Pad glazing in a marathon test: why the wafer has to settle

A marathon test here means polishing wafer after wafer under constant load, with no conditioning. The asperities of the pad wear and none are renewed. This page finds how far the wafer settles into the pad, how many asperities touch it, and how much load each one carries.

Premises and symbols

• t is the polishing time since the last conditioning.
• z is the height of an asperity's unloaded tip above a fixed plane in the pad. d is the height of the wafer surface above the same plane, called the separation. Its value at t = 0 is d₀.
• An asperity with z > d is in contact. Its compression is u = z − d, and it pushes back with the force ku. All asperities have the same k and act independently.
• A touching asperity wears as dz/dt = −c(z − d), with c constant. An untouched one keeps its height.
• At t = 0 the number of asperities per unit height is n(z) = (N₀/s) exp(−(z − d₀)/s), treated as continuous. This form holds from the lowest separation reached in the test upwards. N₀ is the contact count at t = 0.
• The asperities carry the whole load L, and L is constant.

The load at t = 0 fixes the link between L and the other constants:

L = k ∫ (z − d₀) n(z) dz from d₀ to ∞ = N₀ks

The mean load per contact therefore starts at ks.

WRONG ATTEMPT (do not use)

(W1) A touching asperity wears as dz/dt = −c(z − d).
(W2) The wafer surface stays at d = d₀, so du/dt = −cu.
(W3) Each compression decays as u(t) = u(0) exp(−ct).
(W4) No new asperity is reached and none loses contact, so N = N₀.
(W5) The mean load per contact is f = ks exp(−ct).

Wrong answer: the separation does not change, the contact count does not change, and the mean load decays exponentially.

The symptom

Multiply the count by the mean load. The wrong attempt gives

Nf = N₀ks exp(−ct) = L exp(−ct)

The asperities would carry less and less of a load that was stated to be constant. With 1/c = 30 minutes, the fraction carried after 30 minutes would be 0.368. The rest of the load would have nothing to rest on.

The faulty line

The fault is in W2. W1 is a premise, and W3 to W5 follow once W2 is accepted. Constant load and constant separation are two different conditions, and the test imposes the first. As the tips wear, the wafer must move down until the compressions again add up to L/k.

Write y = d₀ − d for the distance settled. Since u = z − d₀ + y, the correct form of W2 is

du/dt = −cu + dy/dt

The first term is wear, the second is settling.

The mended derivation

Step 1: load balance. Let S be the sum of u over all contacts. Constant load means S = L/k = N₀s at all times. A new contact enters with u = 0, so its arrival causes no jump in S. Adding the corrected W2 over the N contacts gives

dS/dt = −cS + N dy/dt = 0

dy/dt = cS/N = cN₀s/N

This rate is positive, so the wafer moves down. A contact whose compression approached zero would have du/dt = dy/dt > 0 there, so no contact is lost.

Step 2: contact count. Because no contact is lost and untouched asperities keep their heights, the contacts at time t are the asperities whose initial height exceeded d₀ − y:

N = ∫ n(z) dz from d₀ − y to ∞ = N₀ exp(y/s)

Step 3: settling. Put this count into the rate from step 1:

dy/dt = cs exp(−y/s)

Separate the variables and integrate from y = 0 at t = 0:

s[exp(y/s) − 1] = cst

y = s ln(1 + ct)

Step 4: results. The count follows from step 2, and the mean load from f = L/N:

Separation: d = d₀ − s ln(1 + ct)
Contact count: N = N₀(1 + ct)
Mean load per contact: f = ks/(1 + ct)

The product Nf is N₀ks = L at every t, so the symptom is gone.

A check, asperity by asperity

Use τ = ct. The settling law turns the corrected W2 into du/dτ = −u + s/(1 + τ). An asperity first touched at τ₁ then has the compression

u = s exp(−τ) ∫ eˣ/(1 + x) dx from τ₁ to τ

Between τ₁ and τ₁ + dτ₁, N₀ dτ₁ such asperities join. Summing over them and exchanging the order of integration gives

late contacts: N₀s exp(−τ) ∫ x eˣ/(1 + x) dx from 0 to τ

The original N₀ contacts also keep the remnant u(0) exp(−τ) of their initial compressions, which add up to N₀s at the start:

original contacts: N₀s exp(−τ) [1 + ∫ eˣ/(1 + x) dx from 0 to τ]

The two integrands add up to eˣ, so the total is N₀s exp(−τ)[1 + exp(τ) − 1] = N₀s. The compressions carry the full load.

Why the early data can hide the slip

Differentiating the two mean loads gives

wrong: df/dt = −cf
mended: df/dt = −cf²/(ks)

At t = 0, f = ks and both slopes equal −cks. The curves first differ at second order: the mended f exceeds the wrong one by ks(ct)²/2 to that order. An initial slope of the mean load therefore cannot tell the two apart. The total load can, because the wrong one starts to fall at first order in ct.

Size of the error in the marathon test

Take 1/c = 30 minutes and a run of 300 minutes. The height scale of this model pad is assumed to be s = 5 µm. Mean loads are given as fractions of ks, and counts as multiples of N₀.

After 30 minutes:
  settled distance: wrong 0, mended 3.47 µm
  contact count: wrong 1, mended 2
  mean load: wrong 0.368, mended 0.500

After 120 minutes:
  settled distance: wrong 0, mended 8.05 µm
  contact count: wrong 1, mended 5
  mean load: wrong 0.0183, mended 0.200

After 300 minutes:
  settled distance: wrong 0, mended 12.0 µm
  contact count: wrong 1, mended 11
  mean load: wrong 4.54 × 10⁻⁵, mended 0.0909

The wrong count is too small by the factor 1 + ct. The wrong mean load is too small by the factor exp(ct)/(1 + ct), which grows with time and reaches 2000 at the end of the run.

The slip also misplaces events in time. The mean load falls to one tenth of its initial value at t = 9/c, which is 270 minutes. The wrong law puts this at t = (ln 10)/c, or 69.1 minutes.

The two mean loads start together and then separate ever further, with the wrong one reaching one tenth of its initial value long before the mended one. Both are plotted as fractions of ks on a logarithmic scale against the polishing time, for 1/c = 30 minutes. The wrong law is a straight line on this scale, while the mended curve flattens as new contacts share the load.

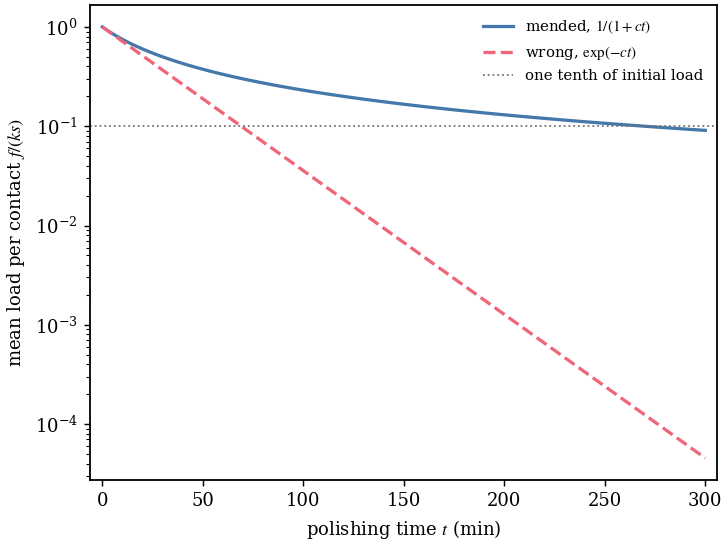

The settled distance at the end of the run also says how much of the height distribution the result relies on: the exponential form must hold down to 12.0 µm below the initial wafer position.